# O, Q and S branches of a Σ–Σ vibrational Raman band

## Premises

I want the position, strength and depolarisation ratio of each line in the Stokes fundamental $v=0\to1$ of a diatomic molecule. The results hold under five premises.

1. **States.** The molecule stays in a $^1\Sigma$ electronic state and has no angular momentum about its axis $\mathbf n=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta)$. Its states are products $|v\rangle|JM\rangle$, where $|JM\rangle$ is the spherical harmonic $Y_{JM}(\theta,\phi)$ with Condon–Shortley phases. I take the vibrational factors to be orthonormal and independent of $J$.

2. **Energies.** The term values, in wavenumbers, are $G(v)+B_vJ(J+1)$ with $B_v=B_e-\alpha_e(v+\tfrac12)$ and no centrifugal term. The band origin is $\nu_0=G(1)-G(0)$. I write $J$ for the initial level and $J'$ for the final one.

3. **Scattering.** The laser wavenumber $\nu_L$ is far from electronic resonance, and I use Placzek's polarisability theory. The polarisability $\boldsymbol\alpha$ is a real symmetric tensor, axially symmetric about $\mathbf n$, that does not act on nuclear spin. For a Raman shift $\Delta\nu$, the scattered power per solid angle divided by the incident irradiance is, in SI units,
$$\frac{d\sigma}{d\Omega}=\frac{\pi^2}{\epsilon_0^2}\,(\nu_L-\Delta\nu)^4\,\bigl|\langle f|\,\mathbf e_s\cdot\boldsymbol\alpha\cdot\mathbf e_L\,|i\rangle\bigr|^2. \tag{1}$$
Here $\mathbf e_L$ and $\mathbf e_s$ are the incident and scattered polarisations, and $i$ and $f$ are the initial and final states.

4. **Bond dependence.** The tensor is linear in the bond displacement $q$, so $\boldsymbol\alpha=\boldsymbol\alpha^{(0)}+q\,\boldsymbol\alpha'$.

5. **Sample and geometry.** The molecules rotate freely and scatter independently, and the $M$ states of a level are equally populated. The laser travels along $X$ and is polarised along $Z$. I observe along $Y$, with $\mathbf e_s$ along $Z$ (parallel, $\parallel$) or along $X$ (perpendicular, $\perp$). The depolarisation ratio $\rho$ is the perpendicular intensity divided by the parallel one.

## Step 1. Separating vibration from rotation

The tensor $\boldsymbol\alpha^{(0)}$ does not contain $q$, so its matrix element is proportional to $\langle1|0\rangle=0$. The linear term gives $q_{10}=\langle1|q|0\rangle$ times a rotational matrix element of $\boldsymbol\alpha'$. By premise 1, $q_{10}$ is the same for all lines. Averaging over $M$ and summing over $M'$, I define the line strengths

$$L_\parallel=\frac1{2J+1}\sum_{M,M'}\bigl|\langle J'M'|\alpha'_{ZZ}|JM\rangle\bigr|^2,\qquad L_\perp=\frac1{2J+1}\sum_{M,M'}\bigl|\langle J'M'|\alpha'_{XZ}|JM\rangle\bigr|^2. \tag{2}$$

The cross-section of a line, per molecule in level $J$, is then $(\pi^2/\epsilon_0^2)\,|q_{10}|^2(\nu_L-\Delta\nu)^4L$.

## Step 2. The tensor in laboratory axes

Let $\alpha'_{\rm ax}$ and $\alpha'_{\rm tr}$ be the principal values of $\boldsymbol\alpha'$ along and across the bond. I define the mean derivative $a'=(\alpha'_{\rm ax}+2\alpha'_{\rm tr})/3$ and the anisotropy $\gamma'=\alpha'_{\rm ax}-\alpha'_{\rm tr}$, and I take both to be nonzero. Axial symmetry gives $\alpha'_{ij}=\alpha'_{\rm tr}\delta_{ij}+\gamma'n_in_j$. Substituting $\alpha'_{\rm tr}=a'-\gamma'/3$,

$$\alpha'_{ij}=a'\delta_{ij}+\gamma'\left(n_in_j-\tfrac13\delta_{ij}\right). \tag{3}$$

I introduce $C_m=\sqrt{4\pi/5}\,Y_{2m}$, so that $C_0=P_2(\cos\theta)=\tfrac12(3\cos^2\theta-1)$ and $C_{\pm1}=\mp\sqrt{3/2}\,\sin\theta\cos\theta\,e^{\pm i\phi}$. The two components in (2) become

$$\alpha'_{ZZ}=a'+\tfrac23\gamma'C_0,\qquad \alpha'_{XZ}=\gamma'\sin\theta\cos\theta\cos\phi=\frac{\gamma'}{\sqrt6}\,(C_{-1}-C_{+1}). \tag{4}$$

The term $a'$ is independent of orientation, so its matrix element is $a'\delta_{JJ'}\delta_{MM'}$.

## Step 3. The sums over orientation

Gaunt's formula for the integral of three spherical harmonics gives, in 3j symbols,

$$\langle J'M'|C_m|JM\rangle=(-1)^{M'}\sqrt{(2J+1)(2J'+1)}\begin{pmatrix}J'&2&J\\0&0&0\end{pmatrix}\begin{pmatrix}J'&2&J\\-M'&m&M\end{pmatrix}. \tag{5}$$

When $J'$, $2$ and $J$ satisfy the triangle rule, the orthogonality relation of the 3j symbols reads

$$\sum_{M,M'}\begin{pmatrix}J'&2&J\\-M'&m&M\end{pmatrix}\begin{pmatrix}J'&2&J\\-M'&m'&M\end{pmatrix}=\frac{\delta_{mm'}}5 .$$

Otherwise (5) vanishes. In both cases,

$$\frac1{2J+1}\sum_{M,M'}\langle J'M'|C_m|JM\rangle\langle J'M'|C_{m'}|JM\rangle^*=\frac{\delta_{mm'}}5\,b(J,J'), \tag{6}$$

where the Placzek–Teller coefficient is

$$b(J,J')=(2J'+1)\begin{pmatrix}J'&2&J\\0&0&0\end{pmatrix}^2. \tag{7}$$

Squaring the matrix element of $\alpha'_{ZZ}$ also produces a cross term in $a'\gamma'$, proportional to $\sum_M\langle JM|C_0|JM\rangle$. By the addition theorem, $\sum_M|Y_{JM}|^2=(2J+1)/4\pi$ is constant over the sphere. The cross term is therefore proportional to the integral of $P_2(\cos\theta)$ over the sphere, which is zero.

From (4) and (6), the coefficient of $b\gamma'^2$ is $\tfrac49\cdot\tfrac15=\tfrac4{45}$ in $L_\parallel$ and $\tfrac16\cdot\tfrac25=\tfrac3{45}$ in $L_\perp$. Hence

$$45L_\parallel=45a'^2\delta_{JJ'}+4\,b(J,J')\gamma'^2,\qquad 45L_\perp=3\,b(J,J')\gamma'^2. \tag{8}$$

## Step 4. The coefficients

To evaluate (7), I set $M=M'=m=0$ in (5). With $x=\cos\theta$ this gives

$$b(J,J')=\frac{2J'+1}2\int_{-1}^1P_{J'}(x)P_2(x)P_J(x)\,dx .$$

The right side is a coefficient of a Legendre expansion, so

$$P_2(x)P_J(x)=\sum_{J'}b(J,J')\,P_{J'}(x). \tag{9}$$

Applying the recurrence $(2J+1)\,xP_J=(J+1)P_{J+1}+JP_{J-1}$ twice, I find

$$x^2P_J=\frac{(J+1)(J+2)}{(2J+1)(2J+3)}P_{J+2}+\frac{2J^2+2J-1}{(2J-1)(2J+3)}P_J+\frac{J(J-1)}{(2J-1)(2J+1)}P_{J-2}.$$

Since $P_2P_J=\tfrac32x^2P_J-\tfrac12P_J$, comparison with (9) gives

$$\begin{aligned}
b(J,J-2)&=\frac{3J(J-1)}{2(2J-1)(2J+1)},\\
b(J,J)&=\frac{J(J+1)}{(2J-1)(2J+3)},\\
b(J,J+2)&=\frac{3(J+1)(J+2)}{2(2J+1)(2J+3)}.
\end{aligned} \tag{10}$$

These belong to the O, Q and S branches respectively. The expansion contains no $P_{J\pm1}$, so the band has no P branch ($J'=J-1$) and no R branch ($J'=J+1$). Setting $x=1$ in (9), where each Legendre polynomial equals 1, gives the sum rule

$$b(J,J-2)+b(J,J)+b(J,J+2)=1. \tag{11}$$

## Step 5. Positions, strengths and polarisation

By premise 2, $B_1=B_0-\alpha_e$, and the shift of a line is

$$\Delta\nu=\nu_0+B_1\left[J'(J'+1)-J(J+1)\right]-\alpha_eJ(J+1).$$

The bracket equals $-(4J-2)$, $0$ and $4J+6$ for O, Q and S. Adding the two strengths in (8) gives the strength observed without an analyser.

| Branch | Shift $\Delta\nu$ | $45(L_\parallel+L_\perp)$ |
|---|---|---|
| O, $J\ge2$ | $\nu_0-B_1(4J-2)-\alpha_eJ(J+1)$ | $7\,b(J,J-2)\gamma'^2$ |
| Q, $J\ge0$ | $\nu_0-\alpha_eJ(J+1)$ | $45a'^2+7\,b(J,J)\gamma'^2$ |
| S, $J\ge0$ | $\nu_0+B_1(4J+6)-\alpha_eJ(J+1)$ | $7\,b(J,J+2)\gamma'^2$ |

The frequency factor in (1) is common to both polarisations of a line, so $\rho=L_\perp/L_\parallel$. For O and S lines $b\gamma'^2$ cancels and $\rho=3/4$. For Q lines,

$$\boxed{\rho_Q(J)=\frac{3\,b(J,J)\,\gamma'^2}{45a'^2+4\,b(J,J)\,\gamma'^2}} \tag{12}$$

Because $b(0,0)=0$, the line Q(0) has $\rho_Q=0$: it is fully polarised for any value of $\gamma'$.

## Step 6. Large $J$

The leading powers of $J$ in (10) give the limits

$$b(J,J-2):b(J,J):b(J,J+2)\ \longrightarrow\ \tfrac38:\tfrac14:\tfrac38 . \tag{13}$$

The anisotropic strength $7\gamma'^2$ of a level divides among O, Q and S in these proportions, while the isotropic strength $45a'^2$ stays in Q. Putting $b=1/4$ in (12),

$$\boxed{\rho_Q(\infty)=\frac{3\gamma'^2}{180a'^2+4\gamma'^2}} \tag{14}$$

To see how the limits are approached, I rearrange (10):

$$b(J,J)=\frac14+\frac3{4(2J-1)(2J+3)},\qquad b(J,J+2)-b(J,J-2)=\frac{3(2J^2+2J-1)}{(2J-1)(2J+1)(2J+3)}. \tag{15}$$

The Q coefficient thus approaches its limit as $3/(16J^2)$, whereas the excess of S over O decays as $3/(4J)$. For $J\ge1$, $b(J,J)$ falls monotonically from $2/5$ towards $1/4$. Expression (12) increases with $b$, so Q(1) is the most depolarised Q line and the later ones approach (14) from above.

The initial level $J$ is treated as continuous in the plot of the three coefficients (10) and their limits (13), although only integer values give lines and the O branch starts at $J=2$. The Q coefficient has already fallen to 0.255 at $J=6$, close to $1/4$. The S and O coefficients approach $3/8$ much more slowly, from above and below, and are still 0.393 and 0.356 at $J$ = 20.

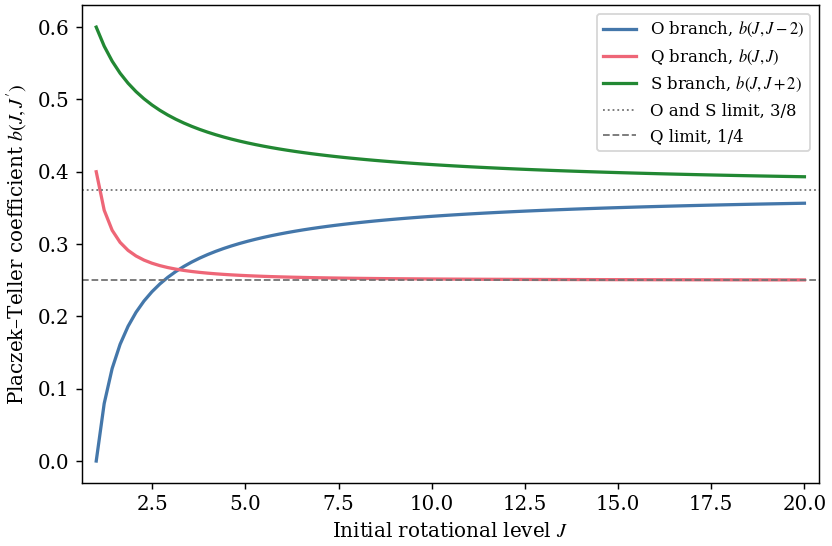

## Step 7. The condition for P and R lines

For this step I relax premise 1 and give the molecule an angular momentum $K\hbar$ about its axis, with the same integer $K$ in both states and with the tensor (3) unchanged. The rotational states are now symmetric-top functions with $J\ge|K|$. The integral of three rotation matrices has the form (5) up to a phase, with the lower row $(0,0,0)$ replaced by $(-K,0,K)$. The sum (6) therefore holds with

$$b_K(J,J')=(2J'+1)\begin{pmatrix}J'&2&J\\-K&0&K\end{pmatrix}^2 .$$

The closed forms of these 3j symbols give

$$b_K(J,J+1)=\frac{3K^2\left[(J+1)^2-K^2\right]}{J(J+1)(J+2)(2J+1)},\qquad b_K(J,J-1)=\frac{3K^2\left(J^2-K^2\right)}{(J-1)J(J+1)(2J+1)}, \tag{16}$$

for $J\ge1$ and $J\ge2$ respectively. The triangle rule excludes transitions between $J=0$ and $J=1$. The isotropic term cannot change $J$, and both expressions in (16) carry the factor $K^2$. For the tensor (3), P and R lines therefore require nonzero angular momentum about the axis.

## Step 8. Thermal branch intensities

I return to $K=0$. In equilibrium at temperature $T$, the fraction of the $v=0$ molecules in level $J$ is

$$p_J=\frac{g_J(2J+1)\,e^{-hcB_0J(J+1)/k_BT}}{\sum_{j}g_j(2j+1)\,e^{-hcB_0j(j+1)/k_BT}},$$

where $g_J$ is the nuclear-spin weight. I refer the frequency factor in (1) to the band origin by writing $f(J,J')=\left[(\nu_L-\Delta\nu)/(\nu_L-\nu_0)\right]^4$. I then define

$$A=\sum_Jp_J\,f(J,J),\qquad W_{O,Q,S}=\sum_Jp_J\,f(J,J')\,b(J,J'),$$

with $J'=J-2$, $J$ and $J+2$ respectively. Summing (8) over the lines of each branch gives the intensities and the depolarisation ratio of the whole Q branch:

$$I_O:I_Q:I_S=7\gamma'^2W_O:\left(45a'^2A+7\gamma'^2W_Q\right):7\gamma'^2W_S,\qquad \bar\rho_Q=\frac{3\gamma'^2W_Q}{45a'^2A+4\gamma'^2W_Q}. \tag{17}$$

The depolarisation ratio of the whole band follows from the last expression on replacing $W_Q$ by $W=W_O+W_Q+W_S$.

## Illustration: a model of the N₂ fundamental at 300 K

I represent N₂ by a model molecule with the assumed round parameters $\nu_0$ = 2300 cm⁻¹, $B_0$ = 2 cm⁻¹, $\alpha_e$ = 0.02 cm⁻¹ and $\gamma'/a'$ = 1.2. The numbers below are results for this model. The laser wavelength is 532 nm.

I also assume a $^1\Sigma_g^+$ state and two identical nuclei of spin 1, so the total wavefunction is symmetric under their exchange. Exchange multiplies $Y_{JM}$ by $(-1)^J$. The six symmetric spin states therefore go with even $J$ and the three antisymmetric ones with odd $J$, giving $g_J=6$ and $g_J=3$.

The Q-line positions, together with (10) and (12), give:

| Line | Shift (cm⁻¹) | $b(J,J)$ | $\rho_Q(J)$ |
|---|---|---|---|
| Q(0) | 2300.00 | 0 | 0 |
| Q(1) | 2299.96 | 0.4000 | 0.0365 |
| Q(2) | 2299.88 | 0.2857 | 0.0265 |
| Q(6) | 2299.16 | 0.2545 | 0.0237 |
| Q(12) | 2296.88 | 0.2512 | 0.0234 |

The limit (14) is $\rho_Q(\infty)$ = 0.0233. The thermal sums of Step 8 give:

| Branch | Share of anisotropic intensity, $W_{O,Q,S}/W$ | Limit (13) | Share of band intensity (%) |
|---|---|---|---|
| O | 0.314 | 3/8 | 5.7 |
| Q | 0.256 | 1/4 | 86.4 |
| S | 0.430 | 3/8 | 7.9 |

The anisotropic share of S lies above $3/8$ and that of O below it, and the share of Q is closer to its limit than either. The whole Q branch has $\bar\rho_Q$ = 0.0237, which is 2.0 % above the large-$J$ value. Including the O and S lines raises the depolarisation ratio to 0.0849 for the whole band.